\section*{Growth maximum and etch crossover with metal chlorides}

\textbf{Conventions.} $P$ is the partial pressure of $\mathrm{WCl_6}$ at the tungsten surface, and $P_{\mathrm H}$ is that of $\mathrm{H_2}$. The net rate $R$ is the change of tungsten thickness per time: $R>0$ is growth, $R<0$ is etching. Every rate per area is divided by the atomic density $n$ of solid tungsten, so that it reads as a thickness rate. Temperature is fixed. Reaction products leave the surface and do not react back.

\subsection*{Problem 1. The rate law from surface steps}

The model has two overall reactions:
\begin{equation}
\mathrm{WCl_6+3H_2\to W+6HCl},\qquad
\mathrm{W+2WCl_6\to 3WCl_4}.
\label{eq:chem}
\end{equation}
Growth is limited by the meeting of one adsorbed $\mathrm{WCl_6}$ with one adsorbed H atom. Etching is limited by the meeting of two adsorbed $\mathrm{WCl_6}$. Both adsorbates share one kind of site and are in equilibrium with the gas; hydrogen adsorbs as atoms. Find $R(P)$.

\textbf{Solution.} Let $v$ be the vacant fraction of sites. Adsorption equilibrium gives
\begin{equation}
\theta=KPv,\qquad \theta_{\mathrm H}=\sigma v,\qquad \sigma=\sqrt{K_{\mathrm H}P_{\mathrm H}} .
\end{equation}
The square root appears because one $\mathrm{H_2}$ fills two sites, so $\theta_{\mathrm H}^2=K_{\mathrm H}P_{\mathrm H}v^2$. The site balance $v+\theta+\theta_{\mathrm H}=1$ gives
\begin{equation}
v=\frac{1}{1+\sigma+KP}.
\end{equation}
Each growth event adds one W atom and each etch event removes one. With event rates per area $k_g\theta\theta_{\mathrm H}$ and $k_e\theta^2$,
\begin{equation}
R=v^2\,(aP-bP^2),\qquad a=\frac{k_gK\sigma}{n},\qquad b=\frac{k_eK^2}{n}.
\label{eq:full}
\end{equation}
At low coverage, $\sigma\ll1$ and $KP\ll1$, the vacant fraction tends to 1 and
\begin{equation}
R=aP-bP^2,\qquad a,b>0 .
\label{eq:law}
\end{equation}
Hydrogen enters through $a\propto\sqrt{P_{\mathrm H}}$; $b$ does not contain it.

\subsection*{Problem 2. The growth maximum}

For the law \eqref{eq:law} at fixed $P_{\mathrm H}$, find the pressure of fastest growth, the rate there, and the loss of rate when the pressure is off by $\Delta$.

\textbf{Solution.} Complete the square:
\begin{equation}
R=\frac{a^2}{4b}-b\left(P-\frac{a}{2b}\right)^2 .
\label{eq:vertex}
\end{equation}
The second term is never positive and vanishes at one pressure. Hence
\begin{equation}
P_*=\frac{a}{2b},\qquad R_*=\frac{a^2}{4b}.
\label{eq:max}
\end{equation}
At $P_*$ etching removes half of the gross growth: $aP_*=a^2/(2b)$ and $bP_*^2=a^2/(4b)$.

With $P=P_*\pm\Delta$ the rate falls by $b\Delta^2$, on either side. The relative loss is
\begin{equation}
\frac{b\Delta^2}{R_*}=\left(\frac{\Delta}{P_*}\right)^2 .
\label{eq:loss}
\end{equation}
The loss has no term linear in $\Delta$, so a small pressure difference across the wafer changes the thickness in second order when the process is centred on $P_*$.

\subsection*{Problem 3. The etch crossover}

Find where net growth turns into etching, and the slope of the rate there.

\textbf{Solution.} Factor the law:
\begin{equation}
R=P\,(a-bP).
\end{equation}
For $P>0$ the sign is that of $a-bP$. Growth holds below, and etching above,
\begin{equation}
P_\times=\frac{a}{b}=2P_* .
\label{eq:cross}
\end{equation}
The slope is $dR/dP=a-2bP$, which equals $-a$ at $P_\times$. An excess $\delta P$ over the crossover therefore etches at the rate $a\,\delta P$ to first order.

The law also obeys $R(P)=R(P_\times-P)$. Each net growth rate between 0 and $R_*$ thus belongs to two pressures, placed symmetrically about $P_*$.

\subsection*{Problem 4. What site blocking does to the factor of two}

Keep the factor $v^2$ in \eqref{eq:full}. Find the new optimum and crossover.

\textbf{Solution.} Write $c=1+\sigma$, so that $R=(aP-bP^2)/(c+KP)^2$. Since $v^2>0$, the sign of $R$ is unchanged and $P_\times=a/b$ stays. The derivative is
\begin{equation}
\frac{dR}{dP}=\frac{(a-2bP)(c+KP)-2K(aP-bP^2)}{(c+KP)^3}
=\frac{ac-(2bc+aK)P}{(c+KP)^3}.
\end{equation}
The numerator changes sign once, from plus to minus. The maximum lies at
\begin{equation}
P_{\max}=\frac{ac}{2bc+aK},\qquad
\frac{P_\times}{P_{\max}}=2+\frac{KP_\times}{c}.
\label{eq:block}
\end{equation}
Blocking by the chloride moves the optimum down and leaves the crossover in place. The ratio returns to 2 when $KP_\times/c\to0$. The low-coverage law \eqref{eq:law} is used from here on.

\subsection*{Problem 5. Surface pressure and bulk gas pressure}

A gas film separates the surface from bulk gas with chloride pressure $P_0$. It delivers $\mathrm{WCl_6}$ at the rate $H(P_0-P)$, written as a tungsten thickness rate, with constant $H$. Find the bulk pressures of the optimum and the crossover in steady state.

\textbf{Solution.} By \eqref{eq:chem}, growth uses one $\mathrm{WCl_6}$ per atom added and etching uses two per atom removed. The balance is
\begin{equation}
H(P_0-P)=aP+2bP^2 .
\label{eq:film}
\end{equation}
Both contributions to consumption are positive, although their effects on the thickness are opposite. Solved for $P_0$, the balance gives a function that rises with $P$. The optimum and the crossover in $P_0$ are therefore the images of $P_*$ and $P_\times$:
\begin{equation}
P_{0*}=\frac{a}{2b}\left(1+\frac{2a}{H}\right),\qquad
P_{0\times}=\frac{a}{b}\left(1+\frac{3a}{H}\right).
\label{eq:bulk}
\end{equation}
Their ratio is
\begin{equation}
\frac{P_{0\times}}{P_{0*}}=2\,\frac{1+3a/H}{1+2a/H}>2 .
\end{equation}
The factor of two belongs to the surface pressure. It passes to the bulk pressure in the limit $a/H\to0$. For a given $P_0$ the positive root of \eqref{eq:film} is
\begin{equation}
P=\frac{-(H+a)+\sqrt{(H+a)^2+8bHP_0}}{4b}.
\label{eq:root}
\end{equation}

\subsection*{Problem 6. Both coefficients from two readings}

A model reactor, with readings made up for this exercise, grows tungsten at 0.15 nm/s when $P$ is 1 Pa. At the same hydrogen pressure it etches at 0.25 nm/s when $P$ is 5 Pa. Find $a$, $b$, the optimum and the crossover.

\textbf{Solution.} Divide the law by $P$:
\begin{equation}
\frac{R}{P}=a-bP .
\end{equation}
This is a straight line in $P$. Two readings $(P_1,R_1)$ and $(P_2,R_2)$ fix it:
\begin{equation}
b=\frac{R_1/P_1-R_2/P_2}{P_2-P_1},\qquad a=\frac{R_1}{P_1}+bP_1 .
\end{equation}
The etching reading enters with $R_2<0$. The results are
\begin{itemize}
\item $a$ = 0.200 nm/(s Pa),
\item $b$ = 0.0500 nm/(s Pa$^2$).
\end{itemize}
From \eqref{eq:max} and \eqref{eq:cross}, the optimum is at 2 Pa with a net rate of 0.200 nm/s, and the crossover is at 4 Pa.

\subsection*{Problem 7. Tungsten from $\mathrm{WCl_6}$ with a doubled growth coefficient}

The hydrogen pressure in the reactor of Problem 6 is raised until $a$ has doubled. Temperature and $b$ are unchanged, and coverage stays low.
\begin{enumerate}
\item By what factor was $P_{\mathrm H}$ raised?
\item How do the optimum, the maximum rate and the crossover change?
\item What happens at the pressure of 5 Pa that etched before?
\item How long does a film of 20 nm take at the new optimum?
\item How does a surface pressure error of 0.4 Pa about the optimum act before and after?
\item Which bulk pressures belong to the new optimum and crossover, for an assumed film coefficient $H$ of 2 nm/(s Pa) at the new hydrogen pressure?
\end{enumerate}

\textbf{Solution.}

\textbf{(1)} Since $a\propto\sqrt{P_{\mathrm H}}$, doubling $a$ takes a fourfold hydrogen pressure.

\textbf{(2)} Put $2a$ for $a$ in \eqref{eq:max} and \eqref{eq:cross}:
\begin{equation}
P_*'=\frac{a}{b}=2P_*,\qquad
R_*'=\frac{a^2}{b}=4R_*,\qquad
P_\times'=\frac{2a}{b}=2P_\times .
\label{eq:double}
\end{equation}
The maximum rate quadruples because the coefficient and the optimum pressure both double. The crossover remains at twice the optimum. The new optimum coincides with the old crossover: where the first process had zero net rate, the second grows fastest.

The curve for doubled $a$ peaks at 4 Pa, exactly where the original curve crosses from growth to etching. Plotted is the net rate \eqref{eq:law} against the surface pressure for $a$ = 0.200 nm/(s Pa) and for twice that value, with $b$ held at 0.0500 nm/(s Pa$^2$).

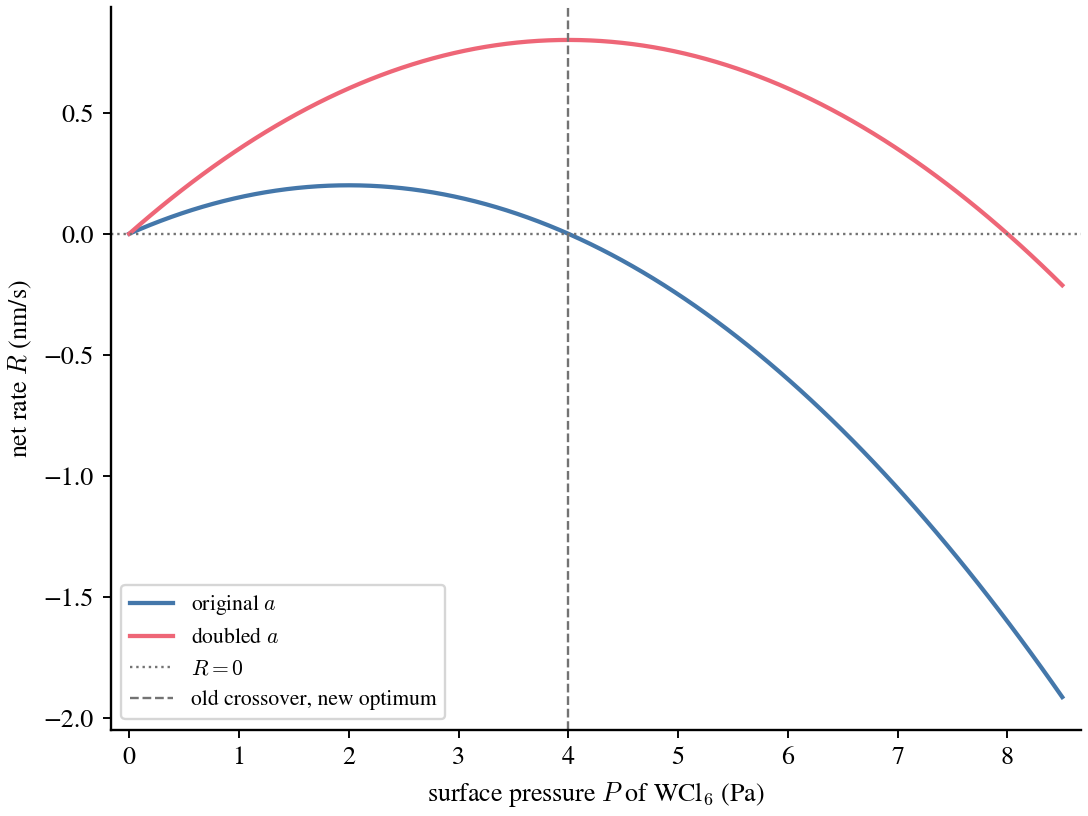

\begin{center}
\begin{tabular}{lcc}
 & original $a$ & doubled $a$\\ \hline
optimum $P$ (Pa) & 2 & 4\\
maximum rate (nm/s) & 0.200 & 0.800\\
crossover $P$ (Pa) & 4 & 8
\end{tabular}
\end{center}

\textbf{(3)} At fixed $P$ the doubling adds $aP$ to the net rate. At 5 Pa the rate changes from etching at 0.25 nm/s to growth at 0.750 nm/s. The etching term is the same as before; the growth term now exceeds it.

\textbf{(4)} The time is the thickness divided by $R_*'$, which is 25 s.

\textbf{(5)} By \eqref{eq:loss} the relative loss is 4.0\% before and 1.0\% after. The absolute loss $b\Delta^2$ is the same in both cases; the relative loss falls by a factor of four because the maximum rate rises by that factor.

\textbf{(6)} Use \eqref{eq:bulk} with the doubled coefficient. The optimum needs a bulk pressure of 5.60 Pa, and the crossover lies at 12.8 Pa. Their ratio is 2.29. At twice the optimum bulk pressure, \eqref{eq:root} gives a surface pressure of 7.18 Pa, and the film still grows, at 0.293 nm/s.

\textbf{Result.} For growth $aP$ and etching $bP^2$ with positive constants $a$ and $b$, the net rate peaks at $a/(2b)$ with the value $a^2/(4b)$ and turns to etching at $a/b$, where $P$ is the chloride pressure at the surface. Doubling $a$ at fixed $b$ doubles both pressures and quadruples the maximum rate.